The current density for $N$ cones per area, all born at $t=0$, is

$$i=zFk_2\left[1-\exp\left(-\pi N V_m^2k_1^2t^2\right)\right].$$

Here $k_1$ and $k_2$ are molar fluxes, $V_m$ is the molar volume, and $i$ is counted positive for deposition. A free cone has base radius $V_mk_1t$ and height $V_mk_2t$. The premises are constant $k_1,k_2$, randomly and independently placed nuclei on a large flat substrate, a current that deposits metal alone, and a deposit that is the union of the cones.

**Beside the prefactor: why does $k_1$ drop out of the plateau?** At height $h$ a cone's cross-section has radius $V_mk_1s$, with $s=t-h/(V_mk_2)$. Each level thus repeats the history of the base after a delay. A point there is bare if no nucleus lies within that radius, so Poisson statistics give the covered fraction $\Theta(s)=1-\exp(-\pi NV_m^2k_1^2s^2)$. The volume per area is

$$V=\int_0^{V_mk_2t}\Theta\,dh=V_mk_2\int_0^t\Theta(s)\,ds .$$

Faraday's law, $i=(zF/V_m)\,dV/dt$, then gives $i=zFk_2\Theta(t)$.

**Beside the exponent: where is the cone's factor 1/3?** Isolated cones have volume $\pi NV_m^3k_1^2k_2t^3/3$ per area. Differentiating $t^3$ cancels the 3, and the current $zF\pi NV_m^2k_1^2k_2t^2$ is the leading term of the full formula.

**Beside "progressive": what changes?** With a constant birth rate $J$ per bare area and time, $Nt^2$ becomes $\int_0^tJ(t-\tau)^2d\tau=Jt^3/3$. Fictitious births on covered substrate may be included, because such a cone stays inside the one that covers its birthplace.

**Beside the data: what can be inferred?** Take a model of Co on Cu at constant low overpotential, with assumed $z=2$ and assumed $V_m=7$ cm³/mol. These rounded readings are made for the exercise:

| Reading | $t$ (s) | $i$ (mA/cm²) |
|---|---:|---:|
| 1 | 10 | 0.45 |
| 2 | 20 | 1.25 |
| 3 | 60 | 2.00 |

Each current has an independent standard error $\sigma=0.02$ mA/cm². A count, also made for the exercise, gives $N=10^{10}$ cm⁻² with relative standard error $r_N=0.1$. Times, $z$ and $V_m$ are treated as free of error.

**Beside the fit: which law?** Take reading 3 as the plateau and set $\theta_j=i_j/i_3$ and $y_j=-\ln(1-\theta_j)$. Both laws have $y\propto t^n$, with $n=2$ for instantaneous and $n=3$ for progressive nucleation. Hence

$$n=\frac{\ln(y_2/y_1)}{\ln(t_2/t_1)}=1.94.$$

To carry the errors, differentiate $\ln y_j$:

$$\delta\ln y_j=G_j\,\frac{\delta i_j-\theta_j\,\delta i_3}{i_3},\qquad G_j=\frac{1}{(1-\theta_j)y_j}.$$

The plateau error enters both $y_1$ and $y_2$, so its coefficients are subtracted before squaring. With $e=\sigma/i_3$,

$$\sigma_n=\frac{e}{\ln(t_2/t_1)}\sqrt{G_1^2+G_2^2+(\theta_2G_2-\theta_1G_1)^2}=0.083.$$

The value $n=2$ lies within one standard error, while $n=3$ lies 13 standard errors away. Of the two laws, the data select the instantaneous one.

Time $t$ is varied in the plot of $i=i_3\{1-\exp[-y_2(t/t_2)^n]\}$ for both laws, with $i_3=2.00$ mA/cm², $t_2=20$ s and $y_2=0.981$ held fixed, so that both curves pass through reading 2. Reading 1 lies close to the instantaneous curve, whereas the progressive curve gives only 0.23 mA/cm² at $t_1$.

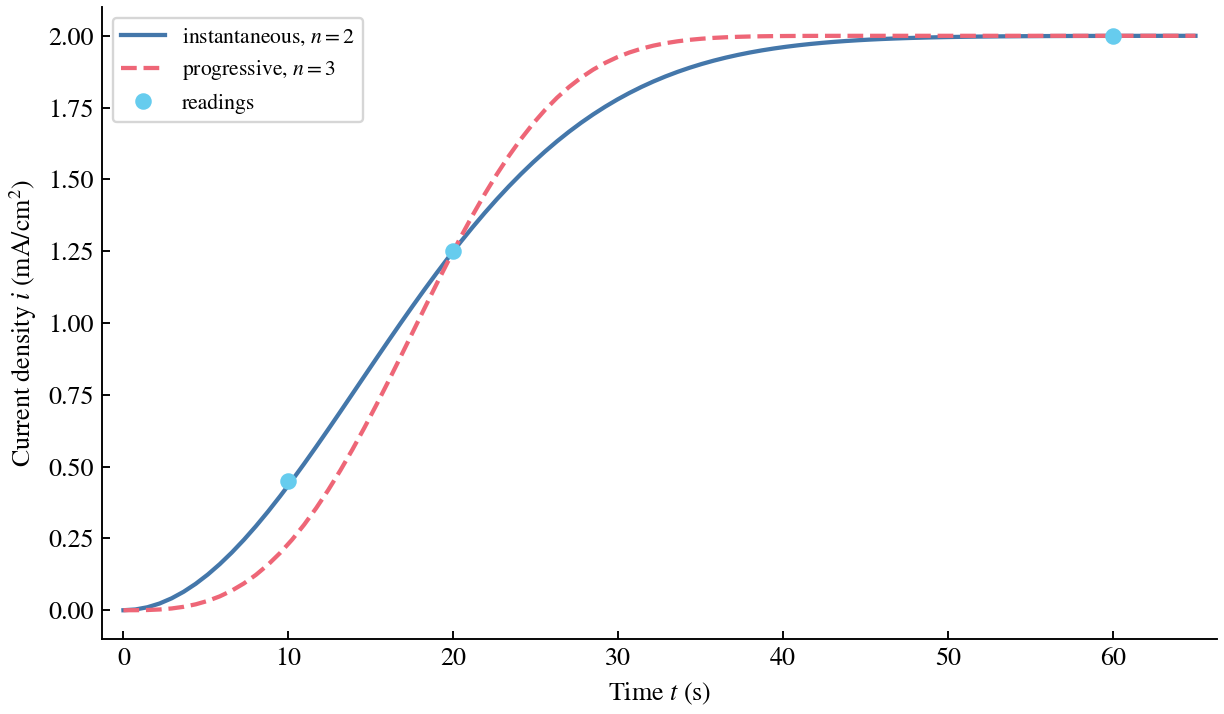

**Beside "plateau": has it been reached?** With $n=2$, the current still missing at $t_3$ is $i_3\exp[-y_2(t_3/t_2)^2]=2.9 \times 10^{-4}$ mA/cm², below a tenth of $\sigma$.

**Beside the two fluxes: how do they separate?** The plateau gives

$$k_2=\frac{i_3}{zF}=1.04 × 10⁻⁸\ \text{mol cm}^{-2}\,\text{s}^{-1}.$$

The rise contains $N$ and $k_1$ as the product $Nk_1^2$, so the current alone can't separate them. The count does. Reading 2, which has the smaller $G$, gives

$$k_1=\frac{1}{V_mt_2}\sqrt{\frac{y_2}{\pi N}}=3.99 × 10⁻⁸\ \text{mol cm}^{-2}\,\text{s}^{-1}.$$

The growth speeds are $V_mk_1=2.79$ nm/s along the substrate and $V_mk_2=0.725$ nm/s upward.

**Beside the result: how sure is it?** To first order, the relative standard error of $k_2$ is $e$, or 1.0%. For $k_1$ the square root halves the errors of $y_2$ and $N$:

$$\frac{\sigma_{k_1}}{k_1}=\frac12\sqrt{e^2G_2^2(1+\theta_2^2)+r_N^2},$$

which is 5.3%. The count contributes more than the currents.

The cone's slope is $k_2/k_1=0.260$. A plateau read too high raises $k_2$ and lowers $k_1$, so its two effects on the slope add:

$$\frac{\sigma_{k_2/k_1}}{k_2/k_1}=\sqrt{e^2\left(1+\frac{\theta_2G_2}{2}\right)^2+\frac{e^2G_2^2}{4}+\frac{r_N^2}{4}},$$

or 5.5%. Treating the errors of $k_1$ and $k_2$ as independent would omit the positive term $e^2\theta_2G_2$ under the root.

**Beside reading 2: when should it be taken?** For fixed $\sigma$ and $i_3$, the reading's own error enters through $G=e^{y}/y$, where this $e$ is the base of natural logarithms. Its derivative $e^y(y-1)/y^2$ changes from negative to positive at $y=1$, so this contribution is smallest when $\theta=1-1/e$. Reading 2 has $y_2=0.981$.